# Equal absorption in the depth-weighted Raman shift

A stress that fades with depth shifts the Raman line most at the surface. With the absorption coefficient $a$ taken equal for laser and scattered light, the profile $D_0e^{-z/L}$ in a thick crystal gives the centroid shift

$$S_0=D_0\,\frac{2aL}{1+2aL}.$$

This page drops the equality and finds the first correction for a Ge surface layer probed at 633 nm.

## Premises and signs

- Light enters and leaves along the surface normal. The depth $z$ is counted inward, and the crystal is treated as a half-space.
- Intensity decays as $e^{-a_iz}$ on the way in and as $e^{-a_sz}$ on the way out.
- The scattering strength and the line shape do not depend on depth. The line shape has a finite first moment.
- A shift is a change in phonon wavenumber, positive when the wavenumber rises.
- One value of $a_s$, taken at the unstressed line centre, serves for the whole line.

## Where the assumption enters

Light scattered at depth $z$ reaches the detector with weight $e^{-Kz}$, where $K=a_i+a_s$. The centroid of the summed spectrum is the weighted mean of the local shifts:

$$S=\frac{\int_0^\infty D_0e^{-z/L}e^{-Kz}\,dz}{\int_0^\infty e^{-Kz}\,dz}
=D_0\,\frac{1/(K+1/L)}{1/K}
=D_0\,\frac{KL}{1+KL}.$$

Up to here the two coefficients may differ. The equality enters in the next step, when $K$ is replaced by $2a$ with $a=a_i$. This turns $S$ into $S_0$.

## The first correction

In Stokes scattering the photon gives up one phonon. Let $\lambda$ be the vacuum wavelength of the laser, $E_i$ its photon energy and $\nu_0$ the phonon wavenumber. The scattered photon then has the energy

$$E_s=E_i(1-q),\qquad q=\nu_0\lambda.$$

Let $p=d\ln a/d\ln E$ be the logarithmic slope of the absorption coefficient at $E_i$. To first order in $q$,

$$a_s=a(1-pq),\qquad K=2a\left(1-\frac{pq}{2}\right).$$

Write $u=2aL$. Then $KL$ differs from $u$ by $-upq/2$. The derivative of $u/(1+u)$ is $1/(1+u)^2$, so

$$\boxed{\,S-S_0=-D_0\,\frac{pq}{2}\,\frac{u}{(1+u)^2}\,}$$

and, after division by $S_0$,

$$\frac{S-S_0}{S_0}=-\frac{pq}{2(1+u)}.$$

For $p>0$ the scattered light is absorbed less than the laser light. The weight then reaches deeper, where the shift is smaller, and the centroid moves toward zero.

The two forms depend on $u$ in different ways:

- The relative correction has the limit $-pq/2$ for $u\to0$, and its magnitude falls steadily as $u$ grows.
- The absolute correction has its largest magnitude at $u=1$, because the derivative of $u/(1+u)^2$ is $(1-u)/(1+u)^3$. That magnitude is $|D_0pq|/8$.

## Size for the Ge layer

The optical phonon of Ge lies at 300.9 cm⁻¹ at 300 K (compiled value, Ioffe Institute). With the laser at 633 nm this gives $q$ = 0.0190, and the Stokes line appears at 645 nm.

The other inputs are assumed model parameters:

- absorption coefficient at the laser wavelength: $a$ = 0.015 nm⁻¹
- logarithmic slope: $p$ = 8
- surface shift: $D_0$ = 2 cm⁻¹
- decay length: $L$ = 10, 50 or 250 nm

The corrections below therefore belong to this model layer.

| $L$ (nm) | $u=2aL$ | $S_0$ (cm⁻¹) | $S-S_0$ (cm⁻¹) | relative correction (%) |
|---|---|---|---|---|
| 10 | 0.300 | 0.462 | −0.0270 | −5.86 |
| 50 | 1.50 | 1.20 | −0.0366 | −3.05 |
| 250 | 7.50 | 1.76 | −0.0158 | −0.896 |

The correction is proportional to $p$, so another slope rescales the last two columns by the same factor.

To test the expansion, let the model absorption follow $a(E)=a\,(E/E_i)^p$ between the laser and scattered energies. Then

$$KL=aL\left[1+(1-q)^p\right],$$

and the formula for $S$ needs no expansion. For $L$ = 50 nm it gives $S-S_0$ = −0.0358 cm⁻¹. The first-order value has a magnitude larger by 2.3 %.

The plot below shows $S-S_0$ against the decay length $L$, from the boxed formula and from the power law without expansion, with $a$ = 0.015 nm⁻¹, $p$ = 8, $D_0$ = 2 cm⁻¹ and the laser at 633 nm held fixed. Both curves are deepest near $L$ = 33.3 nm, where $u=1$, and return toward zero for much shorter and much longer decay lengths. The first-order curve lies slightly lower around the minimum.

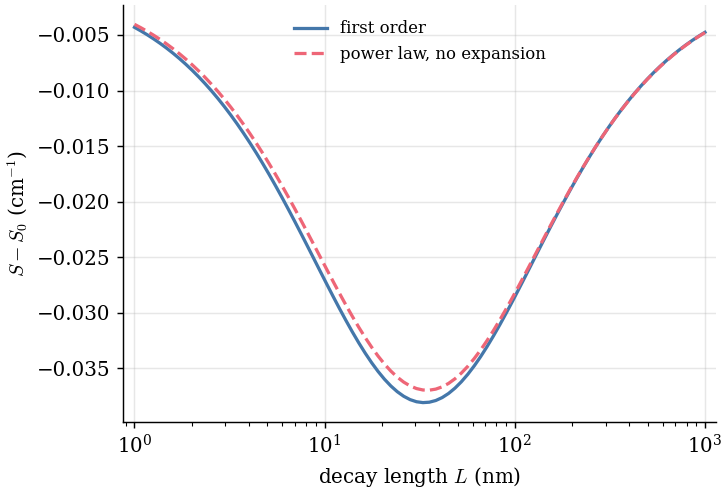

## What it does to the inferred stress

Suppose $a$ and $L$ are known, and the surface shift is found by inverting the equal-absorption formula:

$$D_{\rm inferred}=S\,\frac{1+u}{u}.$$

Since $S_0(1+u)/u=D_0$, the relative error of $D_{\rm inferred}$ equals $(S-S_0)/S_0$, the last column of the table. If stress is proportional to shift, the inferred surface stress has the same relative error. The remedy is to invert with the sum $a_i+a_s$:

$$D_0=S\,\frac{1+(a_i+a_s)L}{(a_i+a_s)L}.$$

## Reading the correction from two lines

In anti-Stokes scattering the photon gains the phonon energy, so $q$ changes sign in $E_s$ and in the first correction. Let $S_{\rm S}$ and $S_{\rm AS}$ be the centroid shifts of the two lines, both counted as changes in phonon wavenumber. Under the same premises for both lines, and to first order in $q$,

$$\frac{S_{\rm S}+S_{\rm AS}}{2}=S_0,\qquad
\frac{S_{\rm S}-S_{\rm AS}}{2}=S_{\rm S}-S_0.$$

The mean removes the first correction, and half the difference measures it without a value for $p$.

With the power law extended to the anti-Stokes energy, the model layer with $L$ = 50 nm gives:

- half the difference: −0.0365 cm⁻¹, against −0.0366 cm⁻¹ from the boxed formula
- mean minus $S_0$: 7.6 × 10⁻⁴ cm⁻¹, which comes from the terms beyond first order